# Larmor's theorem and the sum rule for the transverse spin response

## Premises

**Student:** A single electron spin precesses at the Larmor frequency. Why should $N$ interacting electrons, probed by a uniform transverse field, respond at that same frequency?

**Lecturer:** It follows from a symmetry, once the conventions are fixed. Electron $j$ has the dimensionless spin $\mathbf s_j=\boldsymbol\sigma_j/2$, where $\boldsymbol\sigma_j$ are its Pauli matrices. The total spin is $\mathbf S=\sum_j\mathbf s_j$, and $S_\pm=S_x\pm iS_y$. Spins of different electrons commute, so the total spin obeys the same algebra as each single spin:

$$[S_z,S_\pm]=\pm S_\pm,\qquad [S_+,S_-]=2S_z. \tag{1}$$

The spin magnetic moment is $-g\mu_B\mathbf S$, with $g>0$ the same for all electrons and $\mu_B$ the Bohr magneton. A static, uniform field $B>0$ points along $z$.

The first premise is that the Hamiltonian is a spin-rotation-invariant part plus the Zeeman term:

$$H=H_0+\hbar\omega_LS_z,\qquad \omega_L=\frac{g\mu_BB}{\hbar},\qquad [H_0,\mathbf S]=0. \tag{2}$$

The second is that the unperturbed state is stationary: its density operator satisfies $[\rho,H]=0$, and $\langle X\rangle=\mathrm{Tr}(\rho X)$. The third is that the probe couples to the spins and is kept to first order.

I define the spin polarisation $P$ as the excess of down spins over up spins. It fixes the total spin magnetic moment $M_z$:

$$P=-2\langle S_z\rangle=\langle N_\downarrow-N_\uparrow\rangle,\qquad M_z=\tfrac12g\mu_BP. \tag{3}$$

**Student:** I doubt the first premise. Exchange makes the energy depend on the relative orientation of the spins. How can $H_0$ commute with $\mathbf S$?

**Lecturer:** Take electrons of charge $-e$ and mass $m_e$ in a scalar potential energy $v$ and a vector potential $\mathbf A$:

$$H_0=\sum_j\left[\frac{(\mathbf p_j+e\mathbf A(\mathbf r_j))^2}{2m_e}+v(\mathbf r_j)\right]+\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0|\mathbf r_i-\mathbf r_j|}.$$

No spin operator appears, so this commutes with $\mathbf S$. Exchange enters through the restriction to antisymmetric states. Since $\mathbf S$ is symmetric under permutations of the electrons, it maps antisymmetric states to antisymmetric states, and the commutator still vanishes among them. Even an explicit coupling $\mathbf s_1\cdot\mathbf s_2=\tfrac12[(\mathbf s_1+\mathbf s_2)^2-\tfrac32]$ is allowed, because the square of an angular momentum commutes with its components.

## The response function

**Student:** Then which response do you calculate, and with which sign?

**Lecturer:** The retarded one. By the Kubo formula, a term $F(t)Y$ added to the Hamiltonian of a stationary state changes $\langle X\rangle$, to first order, by

$$\delta\langle X\rangle(t)=-\frac{i}{\hbar}\int_{-\infty}^{t}dt'\,\langle[X(t-t'),Y]\rangle F(t'),$$

where $X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar}$. Choose $F(t)\propto e^{-i(\omega+i\eta)t}$ with $\eta>0$, so that the probe vanishes in the remote past. Substituting the time difference as integration variable gives $\delta\langle X\rangle(t)=\langle\langle X;Y\rangle\rangle_\omega F(t)$, with

$$\langle\langle X;Y\rangle\rangle_\omega=-\frac{i}{\hbar}\int_0^\infty dt\,e^{i(\omega+i\eta)t}\langle[X(t),Y]\rangle. \tag{4}$$

The uniform transverse response is $\chi(\omega)=\langle\langle S_-;S_+\rangle\rangle_\omega$.

**Student:** But $S_+$ is not Hermitian. You cannot add it to a Hamiltonian.

**Lecturer:** It comes with its adjoint. A uniform transverse field $(b_x,b_y)$ adds

$$\delta H=g\mu_B(b_xS_x+b_yS_y)=FS_++F^*S_-,\qquad F=\tfrac12g\mu_B(b_x-ib_y). \tag{5}$$

At first order the two terms act separately. The first drives $\langle S_-\rangle$ through $\chi$. The second would drive it through $\langle\langle S_-;S_-\rangle\rangle$, which the next step shows to be zero.

## Larmor's theorem

**Student:** To evaluate (4) you need $S_-(t)$. Doesn't that require solving the many-body problem?

**Lecturer:** The equation of motion closes on $S_-$ itself. By (2), $H_0$ drops out of the commutator, and (1) gives the rest:

$$\frac{dS_-(t)}{dt}=\frac{i}{\hbar}[H,S_-(t)]=i\omega_L[S_z,S_-](t)=-i\omega_LS_-(t).$$

The solution is the operator identity

$$S_-(t)=e^{-i\omega_Lt}S_-. \tag{6}$$

Hence $[S_-(t),S_-]=0$, which removes the second term of (5) from the response of $S_-$. For the first term, (1) and (3) give

$$\langle[S_-(t),S_+]\rangle=-2\langle S_z\rangle e^{-i\omega_Lt}=Pe^{-i\omega_Lt}.$$

The remaining integral converges at its upper limit because $\eta>0$:

$$\int_0^\infty dt\,e^{i(\omega-\omega_L+i\eta)t}=\frac{i}{\omega-\omega_L+i\eta}.$$

Multiplying by $-iP/\hbar$, as (4) requires, we obtain

$$\boxed{\chi(\omega)=\langle\langle S_-;S_+\rangle\rangle_\omega=\frac{-2\langle S_z\rangle}{\hbar(\omega-\omega_L+i\eta)}} \tag{7}$$

This is Larmor's theorem. For $P\neq0$ the uniform response has a single pole, which lies at $\omega_L$ as $\eta\to0^+$. The interaction and the temperature enter through the residue $P/\hbar$ and leave the position of the pole unchanged.

**Student:** An interacting system has many excited states with a flipped spin. Are their contributions cancelling one another?

**Lecturer:** Each one vanishes separately unless its excitation energy is $\hbar\omega_L$. Take the matrix element of $[H,S_+]=\hbar\omega_LS_+$ between eigenstates $|m\rangle$ and $|n\rangle$ of $H$:

$$(E_n-E_m-\hbar\omega_L)\langle n|S_+|m\rangle=0.$$

Either the energy difference is $\hbar\omega_L$ or the matrix element is zero.

**Student:** I still distrust the minus sign and the factor of 2.

**Lecturer:** Test them with a static probe along $x$. At $\omega=0$ and $\eta\to0^+$, equation (7) gives $\chi(0)=2\langle S_z\rangle/(\hbar\omega_L)$. With $F=g\mu_Bb_x/2$ and $\hbar\omega_L=g\mu_BB$, the change of $\langle S_-\rangle$ is real and equals

$$\delta\langle S_x\rangle=\chi(0)F=\langle S_z\rangle\frac{b_x}{B}. \tag{8}$$

The total field has turned by the angle $b_x/B$, and the mean spin has turned by the same angle. Since $H_0$ singles out no spin direction, this is what rotating the state along with the field gives. Another sign or factor in (7) would turn the spin through a different angle.

## The sum rule

**Student:** What is the weight of the line?

**Lecturer:** Define the spectral function as $W(\omega)=-(\hbar/\pi)\,\mathrm{Im}\,\chi(\omega)$. From (7),

$$W(\omega)=\frac{P}{\pi}\,\frac{\eta}{(\omega-\omega_L)^2+\eta^2}\;\longrightarrow\;P\,\delta(\omega-\omega_L)\qquad(\eta\to0^+).$$

The Lorentzian multiplying $P$ has unit area for every $\eta>0$, so

$$\boxed{\int_{-\infty}^{\infty}W(\omega)\,d\omega=-2\langle S_z\rangle=\frac{2M_z}{g\mu_B}} \tag{9}$$

The integrated weight is the magnetic moment in units of $g\mu_B/2$. Divided by the volume, it is the magnetisation in the same units.

**Student:** That merely restates (7). Why call it a sum rule?

**Lecturer:** Because it survives when there are many lines. Take the Fourier components of the transverse spin density,

$$S_\pm(\mathbf q)=\sum_js_{j\pm}\,e^{\pm i\mathbf q\cdot\mathbf r_j},$$

which are adjoints of each other, and let $\chi_{\mathbf q}=\langle\langle S_-(\mathbf q);S_+(\mathbf q)\rangle\rangle_\omega$. Enclose the system in a box so that its spectrum is discrete. By stationarity, $\rho$ and $H$ have common eigenstates $|n\rangle$, with probabilities $\rho_n$ and energies $E_n$. Insert these states into both orderings of the commutator in (4). Each pair of states gives the time integral done above, with $\omega_{nm}=(E_n-E_m)/\hbar$ in place of $\omega_L$:

$$\chi_{\mathbf q}(\omega)=\sum_{m,n}\frac{(\rho_m-\rho_n)\,|\langle n|S_+(\mathbf q)|m\rangle|^2}{\hbar(\omega-\omega_{nm}+i\eta)}. \tag{10}$$

In $W_{\mathbf q}=-(\hbar/\pi)\,\mathrm{Im}\,\chi_{\mathbf q}$, each term integrates to its numerator. Completeness of the states then gives

$$\int_{-\infty}^{\infty}W_{\mathbf q}\,d\omega=\langle S_-(\mathbf q)S_+(\mathbf q)\rangle-\langle S_+(\mathbf q)S_-(\mathbf q)\rangle.$$

Operators of different electrons commute, and for the same electron the two phase factors cancel. Therefore

$$\int_{-\infty}^{\infty}W_{\mathbf q}\,d\omega=\sum_j\langle[s_{j-},s_{j+}]\rangle=-2\langle S_z\rangle. \tag{11}$$

This holds at every $\mathbf q$, and it did not use $[H_0,\mathbf S]=0$. The integral includes negative frequencies, and terms with $\rho_m<\rho_n$ count negatively.

**Student:** So breaking the symmetry can move the line but cannot spoil (11)?

**Lecturer:** Yes. Add a term $DS_z^2$ to $H$, and take an eigenstate of $H_0$ with total spin $S_0\geq1$ and $S_z=-S_0$. The operator $S_-$ annihilates it. The operator $S_+$ turns it into a state with $S_z=-S_0+1$ and squared norm $2S_0$. The excitation energy is

$$\hbar\omega_L+D\left[(S_0-1)^2-S_0^2\right]=\hbar\omega_L-(2S_0-1)D.$$

The line has moved, while its weight is still $2S_0=P$.

## Consequence for the Kohn–Sham response

**Student:** In spin-density-functional theory, flipping a Kohn–Sham spin costs an exchange-correlation splitting on top of the Zeeman energy. Doesn't that contradict (7)?

**Lecturer:** It puts a condition on the kernel. Take a homogeneous electron gas with $P\neq0$, with the field coupled to the spins alone, and assume a Kohn–Sham system that reproduces its spin density and the linear response of that density. Call the uniform exchange-correlation splitting $\Delta$. The Kohn–Sham Hamiltonian has the form (2), with $\hbar\omega_L+\Delta$ in place of $\hbar\omega_L$, and it has the same $P$. So (7) applies to it:

$$\chi_{\rm KS}(\omega)=\frac{P}{\hbar(\omega-\omega_L+i\eta)-\Delta}.$$

Define the uniform transverse kernel $f_{\rm xc}$ by saying that the induced exchange-correlation field adds $f_{\rm xc}\,\delta\langle S_-\rangle$ to $F$. The Hartree potential is independent of spin and adds nothing to $F$. Then $\delta\langle S_-\rangle=\chi_{\rm KS}(F+f_{\rm xc}\,\delta\langle S_-\rangle)$, and comparison with $\delta\langle S_-\rangle=\chi F$ gives

$$f_{\rm xc}=\frac{1}{\chi_{\rm KS}}-\frac{1}{\chi}=-\frac{\Delta}{P}. \tag{12}$$

At $\mathbf q=0$ the kernel is thus independent of frequency, and it cancels the splitting $\Delta$ in the position of the pole.

## The Goldstone mode

**Student:** Now let $B\to0$. The pole goes to zero frequency, but surely its weight disappears too.

**Lecturer:** It does for a finite system in equilibrium at a fixed temperature $T>0$, with a finite partition function. There $\rho$ tends to a function of $H_0$. That state is invariant under a spin rotation by $\pi$ about $x$, which reverses $S_z$, so $P\to0$.

A ferromagnet is defined by a polarisation that survives when the volume $V$ is sent to infinity first, at fixed density:

$$\mathcal P_0=\lim_{B\to0^+}\lim_{V\to\infty}\frac{P}{V}>0.$$

Equation (7) holds for every $V$ and $B$. Divide it by $V$ and take the limits in that order, at fixed $\eta$:

$$\lim_{B\to0^+}\lim_{V\to\infty}\frac{\chi(\omega)}{V}=\frac{\mathcal P_0}{\hbar(\omega+i\eta)}. \tag{13}$$

As $\eta\to0^+$, this is a pole at zero frequency with the nonzero weight $\mathcal P_0$ per volume: the Goldstone mode at $\mathbf q=0$. The operators $S_\pm$ that excite it are combinations of the rotation generators $S_x$ and $S_y$. They tilt the magnetisation as a whole, and at $B=0$ this costs no energy because they commute with $H_0$.

## The hydrogen atom

**Student:** Give me a case in which I can evaluate (10) directly and compare.

**Lecturer:** Take the electron of a hydrogen atom in a field of 1 T. The model has a fixed proton, no hyperfine or spin–orbit coupling, and the free-electron value $g$ = 2.00232. The orbital coupling to the field belongs to $H_0$, so (2) is satisfied. Put the electron in the orbital ground state, with its spin in equilibrium at $T$ = 1 K. This state is stationary.

The Larmor frequency is $\omega_L$ = 1.761 × 10¹¹ rad/s. This corresponds to $\omega_L/2\pi$ = 28.02 GHz and to a splitting $\hbar\omega_L$ = 0.1159 meV. The two spin levels lie at $\mp\hbar\omega_L/2$ relative to the orbital energy, with spin down the lower. With $x=\hbar\omega_L/k_BT$ = 1.345, their probabilities are

$$\rho_\downarrow=\frac{e^{x/2}}{2\cosh(x/2)},\qquad\rho_\uparrow=\frac{e^{-x/2}}{2\cosh(x/2)},$$

which come to 0.7933 and 0.2067.

**Student:** At $\mathbf q=0$ the operator $S_+$ leaves the orbital unchanged, so a single term of (10) remains, with $|\langle\uparrow|S_+|\downarrow\rangle|^2=1$. Its frequency is $\omega_L$, and its weight is $\rho_\downarrow-\rho_\uparrow=\tanh(x/2)$ = 0.5866. Does that match the moment?

**Lecturer:** It does, since $\langle S_z\rangle=(\rho_\uparrow-\rho_\downarrow)/2$ = -0.2933, and $-2\langle S_z\rangle$ is your weight. By (3), the moment is $M_z$ = 0.5873 $\mu_B$. The static response is $\chi(0)=-P/(\hbar\omega_L)$ = −5.06 meV$^{-1}$, so by (8) a transverse field of 0.001 T induces the moment $M_x=-g\mu_B\,\delta\langle S_x\rangle$ = 5.87 × 10⁻⁴ $\mu_B$, which equals $M_zb_x/B$. The uniform transverse spectrum of this atom is one line at 28.02 GHz, and its integrated weight is $2M_z/(g\mu_B)$ = 0.5866.

The detuning $(\omega-\omega_L)/\eta$ is varied in the plot, which shows $\eta W$ for this atom at $B$ = 1 T and at $T$ = 0.25, 1 and 4 K; the width of the line comes only from keeping $\eta$ finite. The peak stays at $\omega_L$ at every temperature, as Larmor's theorem requires. Warming lowers only its weight: the full area under each curve is $P=\tanh(x/2)$, which falls from 0.991 at the lowest temperature to 0.167 at the highest.

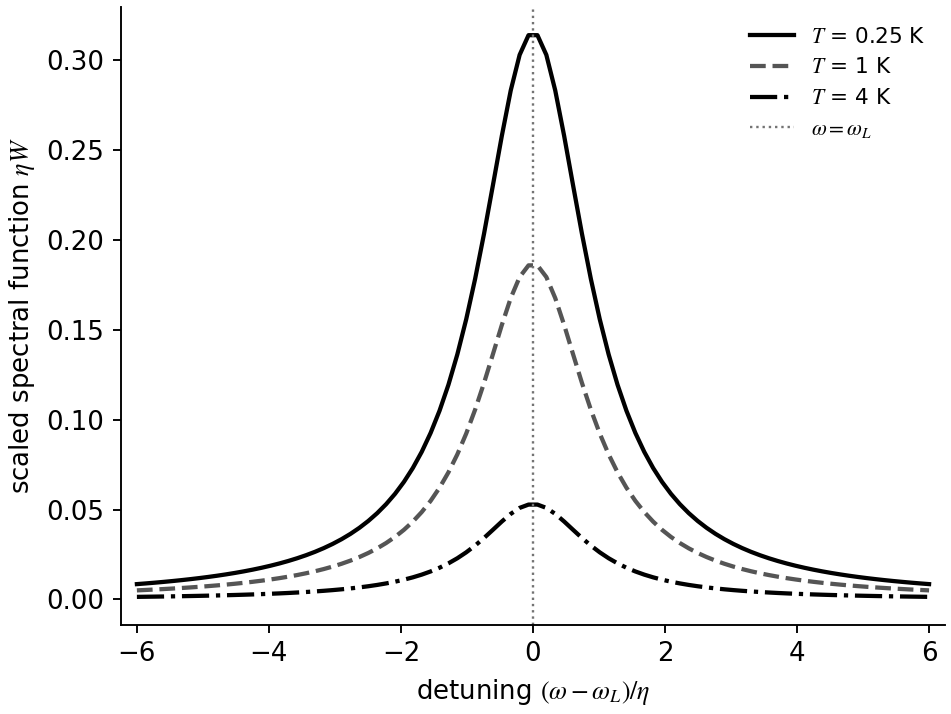

